# Over-barrier capture radius for a multiply charged debris ion

**Result.** In atomic units, an ion of charge $q$ can classically take an electron from a molecule of ionisation energy $I$ once their separation falls below

$$R_c=\frac{2\sqrt q+1}{I},\qquad \sigma=\pi R_c^2 .$$

Here $\sigma$ is the geometric cross-section for the capture of at least one electron.

## Conventions and premises

Atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr $a_0$, energies in hartree $E_h$. $I>0$ is the ionisation energy, $q\ge 1$ the ion charge, $R$ the ion–molecule separation. Energies of the electron are zero when it is at rest, far from both centres.

1. **One active electron.** The rest of the molecule acts on it as a point charge $+1$, the ion as a point charge $+q$.
2. **Compact initial state.** The electron's density is spherically symmetric about the molecule and lies inside a sphere of radius less than $R$, for the separations at which the criterion is applied. The ion shifts its energy to first order and leaves the density unchanged.
3. **Slow ion.** The electron's energy is evaluated at the instantaneous $R$.
4. **Classical passage.** The electron cannot enter a region where its potential energy exceeds its total energy. There is no tunnelling.
5. **Certain capture.** Once a passage of finite width is open, the electron crosses and stays with the ion with probability 1.

## Step 1: energy of the electron on the molecule

Without the ion the energy is $-I$. The ion adds the mean of $-q/|\mathbf R-\mathbf r|$ over the electron's density. For a shell of radius $r<R$, with $u$ the cosine of the angle between $\mathbf r$ and $\mathbf R$,

$$\frac12\int_{-1}^{1}\frac{du}{\sqrt{R^2+r^2-2Rru}}
=\frac{(R+r)-(R-r)}{2Rr}=\frac1R .$$

Every shell gives the same value, so

$$E(R)=-I-\frac qR .$$

The core–core repulsion is $+q/R$. The total energy before capture is therefore $-I$, independent of $R$. No force acts on the ion at this order, and its path is a straight line.

## Step 2: height of the barrier

Put the molecule at $x=0$ and the ion at $x=R$. On the axis between them,

$$V(x)=-\frac1x-\frac q{R-x},\qquad
V'(x)=\frac1{x^2}-\frac q{(R-x)^2}.$$

Setting $V'=0$ and taking the positive root, because $0<x<R$, gives $R-x=\sqrt q\,x$:

$$x_s=\frac R{1+\sqrt q},\qquad R-x_s=\frac{\sqrt q\,R}{1+\sqrt q}.$$

Since

$$V''(x)=-\frac2{x^3}-\frac{2q}{(R-x)^3}<0,$$

this is the one maximum on the segment. Its height is

$$V_s=-\frac{1+\sqrt q}R-\frac{\sqrt q\,(1+\sqrt q)}R
=-\frac{(1+\sqrt q)^2}R .$$

**No path off the axis is lower.** The plane $x=x_s$ separates the two centres, so every path from molecule to ion crosses it. At distance $\rho$ from the axis in that plane,

$$V=-\frac1{\sqrt{x_s^2+\rho^2}}-\frac q{\sqrt{(R-x_s)^2+\rho^2}}\ \ge\ V_s ,$$

because both distances grow with $\rho$. The axial path reaches $V_s$ and goes no higher. Hence $V_s$ is the lowest energy at which the electron can pass.

## Step 3: capture radius

The electron's energy relative to the barrier top is

$$E(R)-V_s(R)=-I-\frac qR+\frac{1+2\sqrt q+q}R
=\frac{2\sqrt q+1}R-I .$$

The terms in $q/R$ cancel: the ion lowers the barrier, but it also lowers the electron's level. The remaining difference decreases as $R$ grows. It is negative for $R>R_c$, zero at $R_c$ and positive for $R<R_c$, with

$$\boxed{R_c=\frac{2\sqrt q+1}{I}}$$

For $R<R_c$ the region of the separating plane with $V<E$ is a disc of finite radius, so the passage has finite width.

In SI units, with $I$ as an energy,

$$R_c=\frac{e^2}{4\pi\varepsilon_0}\,\frac{2\sqrt q+1}{I}.$$

## Step 4: cross-section

On a straight path with impact parameter $b$ and speed $v$,

$$R(t)=\sqrt{b^2+v^2t^2},$$

whose minimum is $b$. The passage opens if $b<R_c$ and stays closed if $b>R_c$. With premise 5 the capture probability is $P(b)=1$ for $b<R_c$ and $P(b)=0$ for $b>R_c$. Thus

$$\sigma=2\pi\int_0^\infty P(b)\,b\,db=\pi R_c^2
=\frac{\pi\,(2\sqrt q+1)^2}{I^2}.$$

If premise 5 is dropped, $P(b)\le1$ inside $R_c$ and $P(b)=0$ outside. Under premises 1–4, $\pi R_c^2$ is then an upper bound.

**Large charge.** Expanding the square,

$$\sigma=\frac{4\pi q}{I^2}\left(1+\frac1{2\sqrt q}\right)^2 .$$

The bracket tends to 1 as $q\to\infty$, so $\sigma$ becomes proportional to $q$.

## Step 5: energy balance of the transfer

Let the electron have binding energy $E_b$ on the isolated ion after capture. Assume its new density is spherical about the ion and lies inside a sphere of radius less than $R_c$. By the shell result of Step 1, the residual molecular charge $+1$ shifts the new level by $-1/R_c$. Energy conservation at $R_c$ requires

$$-E_b-\frac1{R_c}=-I-\frac q{R_c},$$

so

$$E_b=I+\frac{q-1}{R_c}=I\,\frac{q+2\sqrt q}{2\sqrt q+1}>0 .$$

The electron is bound to the ion after separation. The released energy $E_b-I=(q-1)/R_c$ equals the Coulomb repulsion of the products, of charges $q-1$ and $1$, at $R_c$. It becomes kinetic energy as they separate.

## Illustration: Gd$^{15+}$ in hydrogen buffer gas

Consider a debris ion from the gadolinium plasma of a source designed for 6.7 nm. It enters H$_2$ at 10 Pa and 300 K with a kinetic energy of 10000 eV. The molecule is represented by an assumed ionisation energy $I=$ 15 eV; the values below that depend on it belong to this model.

**Speeds.** With an ion mass of 157.25 amu,

$$v=\sqrt{2E_k/M}.$$

This gives 1.11 × 10⁵ m/s. The electron's speed scale $\sqrt{2I/m_e}$ is 2.30 × 10⁶ m/s. The ion moves at less than one tenth of it, consistent with premise 3. The thermal speed $\sqrt{3k_BT/m}$ of the molecules, with $m=$ 2.016 amu, is less than one tenth of the ion's speed; the molecules are taken to be at rest.

**Capture radius.** In atomic units $I=$ 0.551 and $q=15$, so

$$R_c=\frac{2\sqrt{15}+1}{I}.$$

The result is 15.9 bohr, or 0.840 nm. At this separation the barrier top lies 3.26 bohr from the molecule.

As the ion approaches, the barrier top falls faster than the electron's level, and the two curves cross at $R_c$: the passage is open to the left of the crossing and closed to the right. Plotted are $E(R)$ and $V_s(R)$ against the separation, with $q=$ 15 and $I=$ 15 eV held fixed.

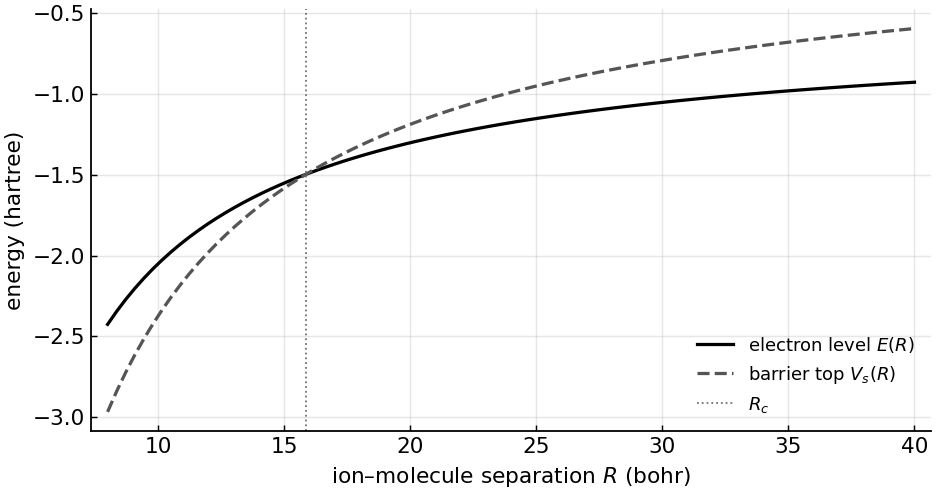

**Cross-section.** $\sigma=\pi R_c^2$ is 2.21 × 10⁻¹⁴ cm². Because $\sigma\propto I^{-2}$, a small relative change in the assumed $I$ changes $\sigma$ by twice that amount with the opposite sign.

**Binding energy.** Step 5 gives $E_b=$ 39.0 eV on the ion.

**Path to the first capture.** Treat the gas as ideal, with independently placed molecules and density $n=p/(k_BT)$. Let over-barrier capture be the one process that changes the ion's charge. The probability of no capture over a path $x$ obeys $dS/dx=-n\sigma S$ with $S(0)=1$, hence $S=e^{-n\sigma x}$. The mean path is

$$\ell=\int_0^\infty x\,n\sigma\,e^{-n\sigma x}\,dx=\frac1{n\sigma}.$$

With $n=$ 2.41 × 10¹⁵ cm$^{-3}$, the model ion travels on average $\ell=$ 0.187 mm before it first captures an electron.